GRID-INDUCED CURVATURE ERROR OF FIRST-ORDER LEVEL-SET GROWTH: LIMITS AND SCALING

1. Model and conventions

Setting: horizontal section of a cylindrical via, diameter 100 nm, closed by W growing inward from the wall. Square grid, spacing h = 2 nm. Growth rate R is uniform and constant. Two dimensions; a = 50 nm is the initial hole radius.

• φ < 0 in the film, φ > 0 in the gas, φ = 0 on the front.
• n = ∇φ/|∇φ| points from film to gas. K = div n.
• Film pillar of radius r: K = +1/r (convex growth). Gas hole of radius r: K = −1/r (concave closure).
• Signed distance: |∇φ| = 1.
• |nx| = cos θ, |ny| = sin θ, 0 ≤ θ ≤ π/2. "Axis" means θ = 0 or π/2; "diagonal" means θ = π/4.

Growth law: ∂φ/∂t + R|∇φ| = 0, R > 0.

First-order Godunov upwinding, with D⁻ and D⁺ the backward and forward differences:
  Px = max(D⁻xφ, −D⁺xφ, 0), Py likewise,
  |∇φ|ₕ = √(Px² + Py²).

Forward Euler in time, step Δt. For a distance function the node's front speed is V = R|∇φ|ₕ.

2. Dimensional analysis

Inputs: R, h, K, θ, Δt. Two dimensions, length and time, leave

  V/R = Φ(hK, θ, C), C = RΔt/h.

• R sets the clock. At fixed C it does not enter V/R.
• K = 0: φ is linear, its differences equal its derivatives, so Φ = 1 at every θ. A straight wall has no grid error at any inclination.

3. Small h|K|: the leading correction

Off the axes, for small h, Taylor expansion gives for either sign of φx

  Px = |φx| − (h/2)φxx + O(h²), Py = |φy| − (h/2)φyy + O(h²).

Hence, with |∇φ| = 1,

  |∇φ|ₕ = 1 − (h/2)(|nx|φxx + |ny|φyy) + O(h²).

Differentiating |∇φ|² = 1 shows that the second-derivative matrix annihilates n. Its remaining eigenvalue belongs to the tangent (−ny, nx) and equals the trace, K. So φxx = K ny², φyy = K nx², and

  V = R[1 − (hK/2) g(θ)] + O(h²),
  g = |nx ny|(|nx| + |ny|).

K > 0: convex growth is slowed. K < 0: concave closure is hastened.

Time step: the solution φ = d(x) − Rt has ∂²φ/∂t² = 0, with d the initial distance function. Forward Euler thus adds no term of first order in Δt. C drops out of the leading correction.

4. The angle: small, large, average

Put s = |nx| + |ny|. Then g = s(s² − 1)/2, which rises with s. Its maximum is at s = √2, the diagonal: g = 1/√2.

Near an axis: g = θ + θ² + O(θ³).
Near the diagonal, θ = π/4 + ε: g = cos ε cos 2ε/√2 = (1/√2)(1 − 5ε²/2) + O(ε⁴).
The leading forms θ and 1/√2 meet at θ = 1/√2 rad = 40.5°.
Angular mean: (2/π)∫g dθ over 0 to π/2 = 4/(3π).

On an axis g = 0, so for a hole the second order in h takes over. Let η = h/r. For a hole, with θ and η both small, Px ≈ 1 − θ²/2 and Py ≈ θ + η/2, giving

  V/R − 1 ≈ ηθ/2 + η²/8.

The two terms are equal at θ = η/4. At r = 10 nm this crossover is 2.86°.

For a pillar Py ≈ max(θ − η/2, 0):
  θ < η/2: V/R − 1 ≈ −θ²/2,
  θ > η/2: V/R − 1 ≈ −ηθ/2 + η²/8.
Both give −η²/8 at θ = η/2.

5. Concave front at any h/r

Take a circular hole with φ = r − ρ, where ρ is the distance from the centre, and a grid node on the front. The upwind neighbour in x lies at ρ = √(r² + 2rh cos θ + h²). The opposite neighbour is nearer the centre and cannot win the maximum. The same holds in y. Therefore

  V/R = (1/η)√(A² + B²),
  A = √(1 + 2η cos θ + η²) − 1,
  B = √(1 + 2η sin θ + η²) − 1.

Small η, diagonal:
  V/R = 1 + (√2/4)η − η²/4 + O(η³).

Small η, axis:
  V/R = 1 + η²/8 + O(η⁴).

Large η, using A = η − 1 + cos θ + O(1/η) and the matching form of B:
  V/R = √2 − (2 − cos θ − sin θ)/(√2 η) + O(1/η²).

The limiting speed is √2 R at every angle: each one-sided slope tends to 1, and the scheme adds their squares.

Crossover, defined by equating the leading small-η form to √2:
• diagonal: η = 4 − 2√2 = 1.17, or r = 1.71 nm here;
• axis: η = √[8(√2 − 1)] = 1.82, or r = 1.10 nm here.

Speed excess V/R − 1 for a circular distance function in the present setting:

r = 50 nm: diagonal, first order 1.41 %; diagonal, full 1.38 %; axis, full 0.0200 %
r = 20 nm: diagonal, first order 3.54 %; diagonal, full 3.30 %; axis, full 0.124 %
r = 10 nm: diagonal, first order 7.07 %; diagonal, full 6.17 %; axis, full 0.489 %
r = 4 nm: diagonal, first order 17.7 %; diagonal, full 12.8 %; axis, full 2.75 %
r = 2 nm: diagonal, first order 35.4 %; diagonal, full 19.9 %; axis, full 8.24 %

To first order, a diagonal speed error ε is reached at r = h/(2√2 ε). For ε = 5 % this is r = 14.1 nm.

6. Convex front at any h/r

For a circular film pillar, φ = ρ − r. The upwind neighbours lie toward the centre:

  V/R = (1/η)√(A₁² + B₁²),
  A₁ = max(1 − √(1 − 2η cos θ + η²), 0),
  B₁ = max(1 − √(1 − 2η sin θ + η²), 0).

Small η, diagonal: V/R = 1 − (√2/4)η − η²/4 + O(η³).
Axis: V/R = 1 for η ≤ 1, then (2 − η)/η for 1 < η < 2.
Large η: A₁ = 0 when η ≥ 2 cos θ, and B₁ = 0 when η ≥ 2 sin θ. The node's instantaneous speed vanishes when η ≥ 2 max(cos θ, sin θ).

Stall radii on this grid: h/√2 = 1.41 nm on the diagonal, h/2 = 1 nm on an axis. The reason is a local minimum of φ: no neighbour has a lower value, so the upwind slopes are zero.

Concave and convex limits differ: √2 R against 0. The sign symmetry of the leading term does not extend to large η.

How do concave and convex fronts part as their radius shrinks to the grid spacing and below? The plot shows V/R against η = h/r for a circular hole and a circular pillar, each with a distance function and a node on the front, along the diagonal and along an axis. All four curves start near 1; both hole curves then rise toward √2, while the pillar curves drop to zero, the diagonal one first.

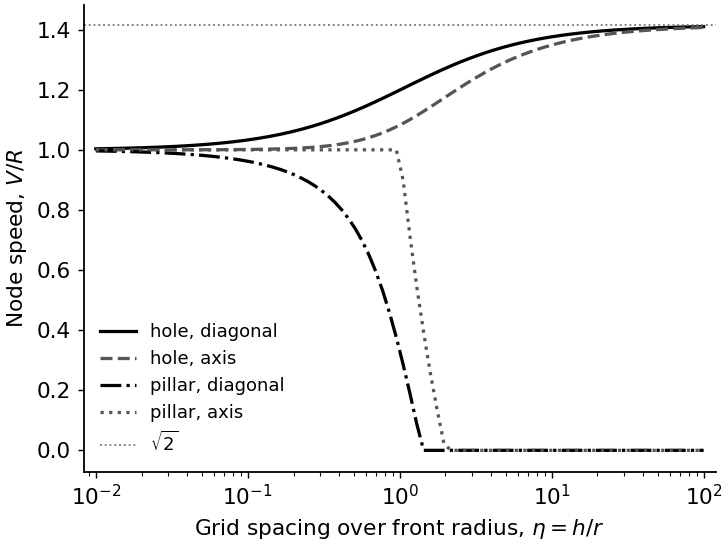

7. Accumulated error during closure

Write φ = φ₀ + hφ₁, with φ₀ = d − Rt. The first-order terms give

  ∂φ₁/∂t + R n·∇φ₁ = (R/2) K g.

Along a ray moving at speed R in direction n, n and g stay fixed. The front's shift along n is −hφ₁:

  δ = −(h g/2) ∫ R K dt.

For a closing hole r = a − Rt is the nominal radius and K = −1/r, so

  δ = (h g/2) ln(a/r).

The actual hole radius is r − δ(θ) to first order in h. Resetting φ to a signed distance without moving the front leaves this result unchanged, since the speed law then integrates to the same δ.

Early closure, with thickness b = a − r ≪ a:
  ln(a/r) = b/a + b²/(2a²) + O(b³/a³).
The shift grows linearly with thickness and inversely with via radius.

Late closure, h ≪ r ≪ a: the logarithm governs. Doubling a at fixed r adds (h g/2) ln 2. Halving h halves δ.

The logarithm equals 1 at r = a/e = 18.4 nm, which serves as the crossover between the two regimes.

At r = 10 nm:
• diagonal shift δ = 1.14 nm, or 0.569 grid cells;
• angular mean shift = (2h/3π) ln(a/r) = 0.683 nm;
• with an assumed R = 0.1 nm/s, nominal arrival takes 400 s and the diagonal leads by δ/R = 11.4 s.

8. False shape and lost area

δ is zero on the axes and largest on the diagonals. A circular hole becomes a rounded diamond with its vertices on the axes.

Near θ = 0, g ≈ |θ| when θ is allowed either sign. The slope of the hole radius jumps there by −h ln(a/r). To first order the tangent turns at the vertex by

  Δψ = (h/r) ln(a/r).

At r = 10 nm, Δψ = 18.4°. The corner is produced by the grid: the growth law and the initial section are both isotropic.

Open area lost, to first order:
  ΔS = r ∮ δ dθ = (4/3) h r ln(a/r).

• Small b: ΔS ≈ (4/3) h b.
• Small r: ΔS falls to zero as r ln(a/r), within h ≪ r.
• Setting d[r ln(a/r)]/dr = ln(a/r) − 1 to zero puts the maximum at r = a/e, with ΔS = 4ha/(3e) = 49.1 nm² here.
• As a fraction of the nominal open area, ΔS/(πr²) = 4h ln(a/r)/(3πr), which grows throughout closure. At r = 10 nm it is 13.7 %.

9. Where the closure expansion ends

Extrapolate the diagonal shift until δ = r:

  r = (h/2√2) ln(a/r).

With W₀ the principal Lambert function, defined by W₀(z) exp W₀(z) = z, the solution is

  r_c = (h/2√2) W₀(2√2 a/h).

Here r_c = 2.21 nm. The first-order shape would have its diagonals meet at the centre while the axes remain open. But h/r_c = 0.906, so the premise h ≪ r has been lost. This radius marks the end of the expansion, not a predicted void size.

Comparison with section 5: r_c exceeds the diagonal speed-crossover radius of 1.71 nm. During this closure the shape expansion fails before the speed reaches its large-η crossover.

10. Time-step regimes

Let p = Px and q₁ = Py. Where the update is differentiable, its derivative with respect to the central node is 1 if p = q₁ = 0, and otherwise

  1 − C(p + q₁)/√(p² + q₁²) ≥ 1 − √2 C.

Thus C ≤ 1/√2 keeps the update nondecreasing in the central value. An assumed C = 0.5 meets this bound and gives Δt = 10 s.

C → 0: the time error vanishes and the spatial correction remains.
Finite C: let φ be reset to a distance after each step. The leading speed law then changes during a step at the rate

  dV/dt = R² h g/(2r²).

Euler holds the rate at each node. For the hole of section 5 the new front therefore lies where r − ρ = RΔt[1 + hg/(2ρ)] to first order in h, with r the radius at the start of the step. The step is taken at the speed belonging to the final radius ρ, so it leads the continuous mean over the step by

  ΔV/R = C h² g/(4r²).

On the diagonal at r = 10 nm this lead is 0.354 %, against a first-order spatial excess of 7.07 %. Their ratio is Ch/(2r). Reducing Δt at fixed h leaves the leading error in place.

11. Loss of the distance property

Let φ = f(d), with f′ > 0 and Q = f″/f′ at the front. The second-derivative matrix gains f″nnᵀ. Dividing the numerical rate by |∇φ| = f′ and including the Euler term gives

  V/R = 1 − (h/2)[K g + Q(m − C)] + second order,
  m = |nx|³ + |ny|³.

• h|Q| is the relative change of |∇φ| over one cell, to first order.
• Q = 0: the curvature law returns.
• K = 0: even a planar front has an error, −(h/2)Q(m − C).
• With s = |nx| + |ny|, m = s(3 − s²)/2 falls from 1 on an axis to 1/√2 on the diagonal. Within C ≤ 1/√2 the factor m − C is therefore nonnegative.
• Crossover for m > C: |Q| = |K|g/(m − C). For C → 0 on the diagonal it is |Q| = |K|. At r = 10 nm this means a gradient change of 20 % per cell.
• On an axis g = 0, so any nonzero Q dominates the first-order error when C < 1.

12. Choosing the grid

Require a diagonal shift no larger than δ₀ down to radius r:

  h ≤ 2√2 δ₀/ln(a/r).

For δ₀ = 0.5 nm and r = 10 nm, h ≤ 0.879 nm.

At fixed domain and C, the node count scales as h⁻² and the step count as h⁻¹. If each step updates every node, the number of node updates scales as h⁻³. Moving from 2 nm to the bound multiplies it by 11.8.

Two runs can also remove the leading term. Let X(h) be the front position along one ray at fixed time. Since X(h) = X₀ + c₁h + o(h),

  2X(h/2) − X(h) = X₀ + o(h).

The premises are a smooth initial front, the same ray and time in both runs, and h ≪ r throughout.